Vortex-glass scaling of current-voltage curves

1. Conventions and premises

If the vortices of a disordered type-II superconductor freeze into a glass at a continuous transition, the current-voltage curves at different temperatures near the transition are rescaled copies of two curves, one for each side. We derive this law from a scaling hypothesis. From it we obtain the shape of the curve at the transition, the vanishing of the linear resistivity, and the current at which Ohm's law gives way.

SI units are used, k is Boltzmann's constant, and Φ₀ = h/2e = 2.068 × 10⁻¹⁵ Wb is the flux quantum. The system has d > 1 spatial dimensions. The current density J is the current per (d−1)-dimensional cross section, measured in A/m² for d = 3 and in A/m for d = 2. The applied magnetic field is fixed, and the current flows perpendicular to it. E is the component along J of the electric field, averaged over space and time. We take E to be odd in J, so that it suffices to treat J ≥ 0. The glass temperature at the chosen field is Tg > 0, and the reduced temperature is

ε = (T − Tg)/Tg, so that T = Tg(1 + ε).

Premise 1 (medium). The pinning is frozen in, random and statistically homogeneous. The sample is in a steady state at a uniform temperature T, and it is much larger than the regions to which the scaling argument is applied.

Premise 2 (one diverging length). The transition at Tg is continuous and has a single correlation length ξ, which diverges with the same exponent ν > 0 in all directions:

ξ = ξ₀|ε|^(−ν).   (1)

Here ξ₀ is a microscopic length. Above Tg, ξ is the decay length of the disorder average of |⟨ψ*(r)ψ(0)⟩|², where ψ is the superconducting order parameter and the brackets denote a thermal average. A gauge transformation multiplies ⟨ψ*(r)ψ(0)⟩ by a phase factor, so the squared modulus is gauge invariant. Below Tg, ξ is the length beyond which the glass order is established. A constant ratio between the amplitudes on the two sides can be absorbed into the scaling functions introduced below, so we use one ξ₀ for both.

Premise 3 (critical slowing down). A fluctuation of size L, with ξ₀ ≪ L ≤ ξ, relaxes in the time

τ_L = τ₀(L/ξ₀)^z,   (2)

where τ₀ is a microscopic time and z is the dynamic exponent. We assume z > d − 2. For L > ξ, equation (2) serves as the definition of a unit of time. The relaxation time of a correlation volume is

τ = τ₀(ξ/ξ₀)^z = τ₀|ε|^(−νz).   (3)

Three further premises are stated where they are first needed.

2. The dimensionless field and current

Consider a cubic block of side L inside the sample, with one edge along the current. The mean voltage across it is V = EL, and the current through it is I = JL^(d−1). We look for the natural dimensionless measures of these two quantities.

Let γ be the gauge-invariant phase difference of the order parameter between the two faces through which the current passes, followed continuously in time t. Its sign is chosen so that the Josephson relation for the instantaneous voltage reads

dγ/dt = 2πV(t)/Φ₀.   (4)

A phase slip is an event in which γ advances by 2π, as it does when a vortex crosses the block. Integrating (4) over one such event gives

∫V(t) dt = (Φ₀/2π) × 2π = Φ₀,   (5)

whatever the duration or the shape of the voltage pulse. If slips occur at the net mean rate Γ, counting forward slips as positive and backward slips as negative, the mean voltage is therefore V = Φ₀Γ. The net number of slips in the time τ_L is

y_L = Γτ_L = ELτ_L/Φ₀.   (6)

This is the dimensionless electric field.

Next, hold the current I constant during a slip. By (5), the source does the work

W = ∫IV(t) dt = IΦ₀ = JΦ₀L^(d−1).

The ratio of this work to the thermal energy is the dimensionless current,

x_L = JΦ₀L^(d−1)/kT.   (7)

For d = 3 the same work follows from the force on a vortex. A line perpendicular to the current feels the Lorentz force JΦ₀ per unit length. A segment of length L that moves a distance L across the block receives the work JΦ₀L², in agreement with W.

The product of the two variables also has a direct meaning:

x_L y_L = EJL^d τ_L/kT.

Since EJ is the power dissipated per unit volume, this is the energy dissipated in the block during the time τ_L, in units of kT. The flux quantum has cancelled, as it must in a statement about Joule heat.

3. The scaling law

Write L = bξ₀, where b is a pure number. The distance from the transition, as seen on the scale L, is measured by L/ξ = b|ε|^ν. To keep track of the side of the transition as well, we use the variable

u = εb^(1/ν) = ±(L/ξ)^(1/ν),

where the sign is that of ε.

Premise 4 (scaling hypothesis). For |ε| ≪ 1 and b ≫ 1, the dimensionless field is a function of u and of the dimensionless current,

y_L = G(u, x_L),   (8)

with the same function G for every b. G is continuous, and it is positive when u ≥ 0 and x_L > 0.

This premise says that the microscopic scales enter through ξ and τ_L and in no other way. It also says that kT is the energy with which the work of the current is to be compared on every scale, so that no additional power of b multiplies x_L. This second statement is the hyperscaling assumption.

To display the dependence on b, define the microscopic units

E₀ = Φ₀/(ξ₀τ₀),   J₀ = kTg/(Φ₀ξ₀^(d−1)),   ρ₀ = E₀/J₀ = Φ₀²ξ₀^(d−2)/(kTg τ₀),   (9)

and the reduced current density

j = JΦ₀ξ₀^(d−1)/kT = J/[J₀(1 + ε)].

Inserting L = bξ₀ and τ_L = τ₀b^z into (6) and (7) gives y_L = (E/E₀)b^(z+1) and x_L = jb^(d−1). One power of b in y_L comes from the length over which the voltage is taken, and z powers come from the time. Equation (8) becomes

E/E₀ = b^(−(z+1)) G(εb^(1/ν), jb^(d−1)).   (10)

The block is a mental subdivision of the sample, so the field E on the left cannot depend on b. We may therefore give b any large value that simplifies the right side.

The first choice is b = |ε|^(−ν), which makes the block a correlation volume, L = ξ. Then u = +1 above Tg and u = −1 below it. Define the two scaling functions F₊(x) = G(1, x) and F₋(x) = G(−1, x). Equation (8) now reads

E = [Φ₀/(ξτ)] F±(x),   x = JΦ₀ξ^(d−1)/kT.   (11)

By (3), ξτ = τ₀ξ^(z+1)/ξ₀^z, so that

Eξ^(z+1) = (Φ₀ξ₀^z/τ₀) F±(JΦ₀ξ^(d−1)/kT).   (12)

This is the vortex-glass scaling law. The prefactor on the right is a constant that supplies the units. A function of the two variables J and T has been reduced to one function of a single variable on each side of the transition.

It is convenient to name three combinations of the exponents:

p = (z + 1)/(d − 1),   q = ν(d − 1),   s = ν(z + 2 − d).   (13)

They obey pq = ν(z + 1) and pq − q = s. The condition z > d − 2 of Premise 3 is equivalent to p > 1 and to s > 0. With (1), the scaling law takes the form

E/E₀ = |ε|^(pq) F±(x),   x = j|ε|^(−q).   (14)

4. The critical isotherm

At Tg the length ξ is infinite, and the first choice of b is not available. The current itself supplies a length. Let L_J be the size of the block for which the work per slip equals kT:

L_J = [kT/(JΦ₀)]^(1/(d−1)) = ξ₀ j^(−1/(d−1)).   (15)

Comparison with (11) shows that x = (ξ/L_J)^(d−1). Small x thus means that ξ is the shorter of the two lengths, and large x means that L_J is the shorter.

Our second choice is L = L_J, or b = j^(−1/(d−1)), which is large when j ≪ 1. The second argument of G in (10) is then 1. The prefactor becomes j^((z+1)/(d−1)) = j^p, and the first argument becomes εj^(−1/q). Hence

E/E₀ = j^p G(εj^(−1/q), 1).   (16)

Set ε = 0 and write A = G(0, 1), which is a positive number by Premise 4. The result is

E = AE₀(J/J₀)^((z+1)/(d−1))   at T = Tg.   (17)

The critical isotherm is a power law: on logarithmic axes it is a straight line of slope p. The exponent ν does not appear in it. Since p > 1, the ratio E/J is proportional to J^(p−1) and tends to zero with the current, so the linear resistivity vanishes at Tg.

Equation (16) also fixes the behaviour of the scaling functions at large argument. From x = j|ε|^(−q) we have j^p = x^p|ε|^(pq) and εj^(−1/q) = ±x^(−1/q). Equating (14) and (16) and cancelling |ε|^(pq) gives

F±(x) = x^p G(±x^(−1/q), 1).

As x → ∞ the first argument of G tends to zero, and the continuity of G yields

F±(x)/x^p → A.   (18)

Both branches have the same asymptote. If F± is replaced by Ax^p in (12), the right side contains ξ^((d−1)p) = ξ^(z+1), which cancels the same factor on the left. When L_J ≪ ξ, the correlation length therefore drops out of the response, and the isotherms on both sides approach the power law E/E₀ = Aj^p.

5. The linear resistivity above the transition

Premise 5 (vortex liquid). Above Tg, a block of side ξ undergoes forward and backward slips at rates Γ₊ and Γ₋ that are continuous functions of J. At J = 0 both have the same finite value Γ₀ > 0. The rates obey detailed balance with respect to the work W done in a forward slip:

Γ₊/Γ₋ = exp(W/kT) = exp(x).

The net rate is Γ = Γ₊ − Γ₋ = Γ₋[exp(x) − 1]. By (6) and (11), F₊(x) = Γτ, so that

F₊(x)/x = τΓ₋[exp(x) − 1]/x → τΓ₀   as x → 0.

The left side is a function of x that contains no further dependence on temperature. Its limit c = τΓ₀ is therefore a positive constant. In other words, the equilibrium slip rate of a correlation volume is proportional to 1/τ, and

F₊(x)/x → c   as x → 0.   (19)

The liquid obeys Ohm's law at small currents. Its linear resistivity ρ_lin is the limit of E/J as J → 0, and (11) with (19) gives

ρ_lin = [Φ₀/(ξτ)] × cΦ₀ξ^(d−1)/kT = cΦ₀²ξ^(d−2)/(kTτ).   (20)

Now insert (1) and (3). The factor ξ^(d−2) contributes ε^(−ν(d−2)), and the factor 1/τ contributes ε^(νz). With the unit ρ₀ of (9),

ρ_lin = cρ₀ ε^(ν(z+2−d))/(1 + ε).   (21)

The denominator is T/Tg and tends to 1 at the transition. The leading behaviour is thus

ρ_lin ∝ (T − Tg)^(ν(z+2−d)).

Equation (20) shows where the exponent comes from. A correlation volume has the resistance cΦ₀²/(kTτ), which falls as the dynamics slows down. Converting this resistance to a resistivity multiplies it by the cross section over the length, ξ^(d−2). For z > d − 2 the growth of τ outweighs the growth of this geometric factor, and ρ_lin goes continuously to zero.

6. The end of the ohmic regime

Dividing (11) by ρ_lin J, with ρ_lin from (20), gives the factor by which the field departs from its ohmic value:

E/(ρ_lin J) = F₊(x)/(cx).   (22)

The right side is continuous. It tends to 1 as x → 0 by (19), and it grows without bound as x → ∞ by (18), because p > 1. By the intermediate value theorem it takes the value 2. Let x* be the smallest argument at which it does so. This number is fixed by the function F₊ and is independent of temperature.

We define the crossover current density J* as the one at which E first reaches twice its ohmic value. Setting x = x* in (11) gives

J* = x* kT/(Φ₀ξ^(d−1)) = x* J₀(1 + ε) ε^(ν(d−1)).   (23)

To leading order near the transition,

J* ∝ (T − Tg)^(ν(d−1)).

A threshold other than 2, provided it exceeds 1, changes the number x* and leaves the exponent as it is. In terms of lengths, the crossover occurs at ξ/L_J = (x*)^(1/(d−1)): Ohm's law ends when the length set by the current has shrunk to a fixed multiple of the correlation length. Since ξ diverges at Tg, the ohmic range of currents shrinks to zero there, which is consistent with the pure power law (17).

The field at the crossover follows from (21) and (23):

E* = 2ρ_lin J* = 2cx* E₀ ε^(ν(z+1)).   (24)

The reduced current at the crossover is j* = x* ε^q. Eliminating ε with ν(z + 1) = pq gives E* ∝ (j*)^p. On logarithmic axes of E against j, the crossover points of all the isotherms above Tg lie on a line parallel to the critical isotherm.

7. The response below the transition

The large-x behaviour of F₋ is given by (18). Its small-x behaviour requires a statement about the excitations of the glass.

Premise 6 (vortex glass). Below Tg, a vortex excitation that produces a phase slip over a region of size ℓξ, with ℓ ≫ 1, costs the free energy akTℓ^θ. Here a > 0 and 0 < θ < d − 1 are constants. Dissipation at small x proceeds by thermal nucleation of these excitations. The barrier U is the maximum over ℓ of their cost minus the work of the current, and F₋ is proportional to exp(−U/kT) times a power of x.

By (7), the work on the scale ℓξ is kTxℓ^(d−1). The net cost in units of kT is

g(ℓ) = aℓ^θ − xℓ^(d−1).

Because θ < d − 1, the first term dominates at small ℓ and the second at large ℓ. The condition dg/dℓ = 0 reads aθℓ^θ = (d − 1)xℓ^(d−1), and it locates the maximum at

ℓ_c = [aθ/((d − 1)x)]^(1/(d−1−θ)).

This size is large when x is small, as the premise requires. At ℓ_c the second term of g equals θ/(d − 1) times the first, so

U/kT = a[1 − θ/(d − 1)]ℓ_c^θ = Kx^(−μ),   (25)

where

μ = θ/(d − 1 − θ),   K = a[1 − θ/(d − 1)] [aθ/(d − 1)]^μ.

Up to a power of J, the field is then

E ∝ exp[−(Jg/J)^μ],   Jg = K^(1/μ) J₀(1 + ε)|ε|^q.   (26)

Since μ > 0, the exponential vanishes faster than any power of J as J → 0, and the linear resistivity of the glass is zero. The characteristic current Jg vanishes at Tg with the same exponent q as J*. The critical isotherm thus separates curves that become ohmic at small current from curves whose logarithmic slope grows without bound.

8. Recovering the exponents from the curves

Dividing (14) by J = J₀(1 + ε)x|ε|^q gives

(1 + ε)(E/J)|ε|^(−s) = ρ₀F±(x)/x.   (27)

A plot of the left side against J/[(1 + ε)|ε|^q], which equals J₀x, brings all isotherms onto two curves, one for each sign of ε.

By (21), the product Tρ_lin is proportional to (T − Tg)^s. Its logarithmic derivative obeys

[d ln(Tρ_lin)/dT]^(−1) = (T − Tg)/s.   (28)

This is a straight line in T, with intercept Tg on the temperature axis and slope 1/s. The isotherm at that temperature gives p. For a given d, inverting (13) yields

z = (d − 1)p − 1,   ν = s/[(d − 1)(p − 1)].   (29)

The crossover exponent is then no longer free, since

q = s/(p − 1).   (30)

Equation (30) contains neither d nor any amplitude, so three separately determined exponents p, q and s test the scaling hypothesis. For the same reason they cannot determine d: for any d > 1, equation (29) supplies a pair z, ν that reproduces all three.

9. Numerical illustration

Take a model of a bulk (Ba,K)BiO₃ crystal in a fixed magnetic field, with d = 3, and suppose that it satisfies Premises 1 to 5. All its parameters are assumed values, so the results belong to the model and are not measured properties of the compound. We assume Tg = 20 K, ν = 1.2, z = 4, ξ₀ = 20 nm, τ₀ = 1 ns, and a smallest sample dimension D = 0.1 mm. For the scaling function above Tg we assume

F₊(x) = x(1 + x)^(p−1),

which satisfies (18) and (19) with A = c = 1. Inserted in (14), it gives the isotherms

E/E₀ = j(j + ε^q)^(p−1)   for ε ≥ 0.

The exponents (13) are p = 2.5, q = 2.4 and s = 3.6. The units (9) are

E₀ = 103 V/m,   J₀ = 3.34 × 10⁸ A/m²,   ρ₀ = 3.10 × 10⁻⁷ Ω m.

The ratio (22) is (1 + x)^(p−1), and it equals 2 at x* = 2^(1/(p−1)) − 1 = 0.587. The logarithmic slope of an isotherm is 1 + (p − 1)x/(1 + x). It rises from 1 to p with increasing current and has the value 1.56 at the crossover.

Equations (1), (3), (21), (23) and (24) give the following values at three temperatures.

At T − Tg = 2 K: ξ = 317 nm, τ = 6.31 × 10⁻⁵ s, ρ_lin = 7.07 × 10⁻¹¹ Ω m, J* = 8.59 × 10⁵ A/m², E* = 1.21 × 10⁻⁴ V/m.

At T − Tg = 1 K: ξ = 728 nm, τ = 0.00176 s, ρ_lin = 6.11 × 10⁻¹² Ω m, J* = 1.55 × 10⁵ A/m², E* = 1.90 × 10⁻⁶ V/m.

At T − Tg = 0.5 K: ξ = 1670 nm, τ = 0.0490 s, ρ_lin = 5.16 × 10⁻¹³ Ω m, J* = 2.87 × 10⁴ A/m², E* = 2.97 × 10⁻⁸ V/m.

From the second temperature to the third, the distance from Tg is halved. The linear resistivity falls by a factor of 11.8 and the crossover current by a factor of 5.41. The leading power laws give 2^s = 12.1 and 2^q = 5.28, and the differences are the factors 1 + ε in (21) and (23).

Each isotherm above Tg bends from the ohmic slope 1 at small currents toward the slope p = 2.5 of the straight critical isotherm (17). The figure shows E against J on logarithmic axes for the model crystal, with d = 3, ν = 1.2 and z = 4, at Tg and at the three temperatures above it. The marked crossover points (J*, E*) move to smaller currents as T approaches Tg, so the ohmic range shrinks.

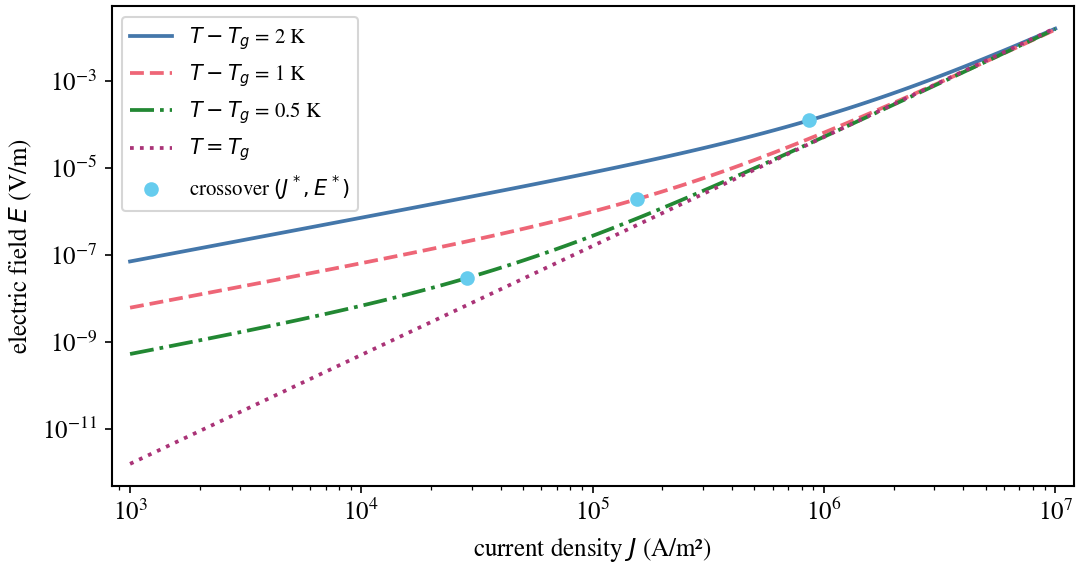

On the critical isotherm, a current density of 10⁶ A/m² sets the length L_J = 365 nm by (15) and produces the field E = 5.08 × 10⁻⁵ V/m by (17). Doubling this current multiplies the field by 2^p = 5.66.

This value of L_J and the three values of ξ all exceed ten times ξ₀ and are less than a tenth of D, in keeping with Premises 4 and 1. The correlation length would reach D at T − Tg = Tg(ξ₀/D)^(1/ν) = 0.017 K, and at Tg the length L_J would reach D at J = kTg/(Φ₀D²) = 13 A/m². For this model crystal, the laws (21) and (23) therefore apply for 0.017 K ≪ T − Tg ≪ 20 K, and the power law (17) applies for 13 A/m² ≪ J ≪ 3.3 × 10⁸ A/m².